# The least number of repair lines

**Student:** An embedded DRAM has 12 weak retention cells sharing 5 rows. Replacing those rows repairs it, so isn't the least number of repair lines five?

**Lecturer:** Five is an upper bound. To find the least number, fix the model first. A cell of capacitance $C$ that leaks a constant current $I$ and tolerates a voltage loss $\Delta V$ keeps its bit for a time $t=C\,\Delta V/I$. Assume a capacitance of 10 fF, a tolerated loss of 0.3 V, and currents of 1 pA for an ordinary cell and 30 pA for a weak one. The retention times are then 3.0 ms and 0.10 ms. With an assumed refresh interval of 0.5 ms, the ordinary cells pass and the weak cells are faulty.

Call a row or a column a *line*. Each spare replaces one whole line. The spares are fault-free, each counts as one, and for now you may take as many of either kind as you like.

**Student:** Then the repair depends on nothing but where the weak cells sit.

**Lecturer:** Yes, so define the fault map: $F_{ij}=1$ if the cell $(i,j)$ in row $i$ and column $j$ is weak, and $F_{ij}=0$ otherwise. A *cover* is a set of lines containing every weak cell, and $\tau$ is the least size of a cover. A *matching* is a set of weak cells with no two in a common line, and $\nu$ is the greatest size of a matching. König's theorem says that for every finite fault map

$$\tau=\nu .$$

**Student:** I accept half of that. A line contains at most one cell of a matching, so $\tau\ge\nu$. But why would mixing rows and columns beat taking all the occupied rows or all the occupied columns?

**Lecturer:** Build the smallest case. A cover that beats both choices must contain a row and a column, so the map must occupy at least three rows and three columns. Three cells spread that widely form a matching and need three lines, which saves nothing. So we need at least four cells, and four suffice: put two in one row and two in one column, with no line shared between the pairs. Two lines cover them, while rows alone or columns alone take three.

Now generalise to a full $p\times(p+1)$ block of weak cells and a full $(p+1)\times p$ block, on separate rows and columns. This map has $2p(p+1)$ cells in $2p+1$ rows and as many columns. The four-cell case is $p=1$, and $p=2$ gives 12 cells in 5 rows. I assume that layout for your memory and omit the lines without weak cells:

$$F=\begin{pmatrix}1&1&1&0&0\\1&1&1&0&0\\0&0&0&1&1\\0&0&0&1&1\\0&0&0&1&1\end{pmatrix}.$$

**Student:** Rows 1 and 2 with columns 4 and 5 cover it. But finding four lines doesn't rule out three.

**Lecturer:** The matching

$$M=\{(1,1),\,(2,2),\,(3,4),\,(4,5)\}$$

does. Together with your cover it gives $4\le\nu\le\tau\le4$.

**Student:** We guessed both sets. Can the model be solved without guessing?

**Lecturer:** Count all matchings and all covers of a full $a\times b$ block, giving a set of size $k$ the weight $z^k$. For a matching, choose $k$ rows, choose $k$ columns and pair them in one of $k!$ ways:

$$P_{ab}(z)=\sum_{k=0}^{\min(a,b)}\binom ak\binom bk\,k!\,z^k .$$

A cover must contain all $a$ rows or all $b$ columns, because an omitted row and an omitted column would cross at an uncovered weak cell. Lines of the other kind are then optional, each giving a factor $1+z$. Add the two cases and subtract the set of all lines, which was counted twice:

$$Q_{ab}(z)=z^a(1+z)^b+z^b(1+z)^a-z^{a+b}.$$

The highest power in $P_{ab}$ and the lowest power in $Q_{ab}$ are both $\min(a,b)$. Our two blocks share no line, so their polynomials multiply and these powers add:

$$\nu=\tau=2p .$$

Both polynomials are symmetric in $a$ and $b$, so for the 12 cells

$$P(z)=(1+6z+6z^2)^2,\qquad Q(z)=(z^2+4z^3+5z^4+z^5)^2 .$$

Their coefficients give these counts:

| Size $k$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| Matchings of $k$ cells | 12 | 48 | 72 | 36 | 0 |
| Covers of $k$ lines | 0 | 0 | 0 | 1 | 8 |

The matchings end at the size where the covers begin, $k=$ 4. There are 36 largest matchings, but your cover is the single smallest one.

The weight $z$ favours small sets when it is small and large sets when it is large, as the plot shows for the weighted mean sizes $zP'(z)/P(z)$ of the matchings and $zQ'(z)/Q(z)$ of the covers of our 12 cells. The matchings approach $\nu$ from below as $z\to\infty$, and the covers approach $\tau$ from above as $z\to0$. Both limits lie on the same level, $\nu=\tau=$ 4, which neither curve crosses.

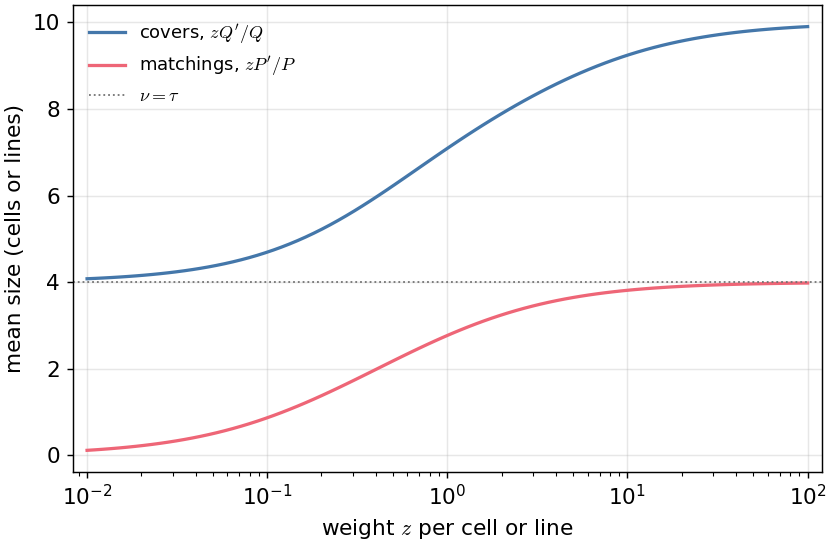

**Student:** Full blocks are a convenient choice. On an irregular map, why couldn't there be a gap between the last matching and the first cover?

**Lecturer:** Take any finite map and a largest matching. Call a line *matched* if it contains a cell of that matching. Mark every unmatched row, then apply two rules until nothing changes:

1. From a marked row, mark every column in which it has a weak cell.
2. From a marked column that is matched, mark the row of its matching cell.

Suppose an unmatched column gets marked. Trace back through the cells by which each line was first marked, until you reach an unmatched row. The cells of this path lie alternately outside and inside the matching, and the first and last lie outside. Remove the inside cells from the matching and add the outside ones. No line is used twice, and the matching has grown by one cell. That contradicts its being largest, so every marked column is matched.

**Student:** I still don't see a cover.

**Lecturer:** Let $K$ consist of the *unmarked rows* and the *marked columns*. A weak cell in an unmarked row is covered by that row. A weak cell in a marked row is covered by its column, by rule 1. So $K$ is a cover.

Every line of $K$ is matched: we just proved it for the columns, and all unmatched rows were marked at the start. By the two rules, the row and column of a matching cell are either both marked or both unmarked, so one of them belongs to $K$ and the other does not. Hence $K$ has $\nu$ lines and $\tau\le\nu$. With your inequality, $\tau=\nu$.

**Student:** Does that construction return my four lines?

**Lecturer:** Start from $M$. Row 5 is unmatched. It marks columns 4 and 5, which mark rows 3 and 4, and there the marking stops. The unmarked rows are 1 and 2 and the marked columns are 4 and 5, as in your cover.

**Student:** Then let me spoil the blocks by moving the weak cell $(3,5)$ to $(3,1)$. There are still 12 cells in 5 rows and 5 columns.

**Lecturer:** Now the marking reaches the unmatched column 3, along the path

$$(5,4),\ (3,4),\ (3,1),\ (1,1),\ (1,3).$$

The exchange turns $M$ into

$$\{(1,3),\,(2,2),\,(3,1),\,(4,5),\,(5,4)\}.$$

These five cells need five lines, and the five rows suffice, so $\tau=\nu=5$. The numbers of weak cells, occupied rows and occupied columns therefore do not determine $\tau$.

**Student:** Go back to the original map. Suppose my memory has four spare rows and one spare column. Five spares exceed $\tau=4$, so is it repairable?

**Lecturer:** No, because you have dropped the premise that the kind of spare may be chosen freely. Each block needs all its rows or all its columns. Every cover therefore contains one of four sets, whose numbers of rows and columns are

$$(5,0),\quad(2,2),\quad(3,3),\quad(0,5).$$

With $s_r$ spare rows and $s_c$ spare columns, this map is repairable if and only if $s_r\ge5$, or $s_c\ge5$, or both are at least 2. Your stock meets none of these conditions.

For a fixed stock of each kind, $s_r+s_c\ge\nu$ is thus necessary but not sufficient. With fault-free, whole-line spares whose kind can be chosen freely, $\nu$ spares are both necessary and sufficient for any finite fault map.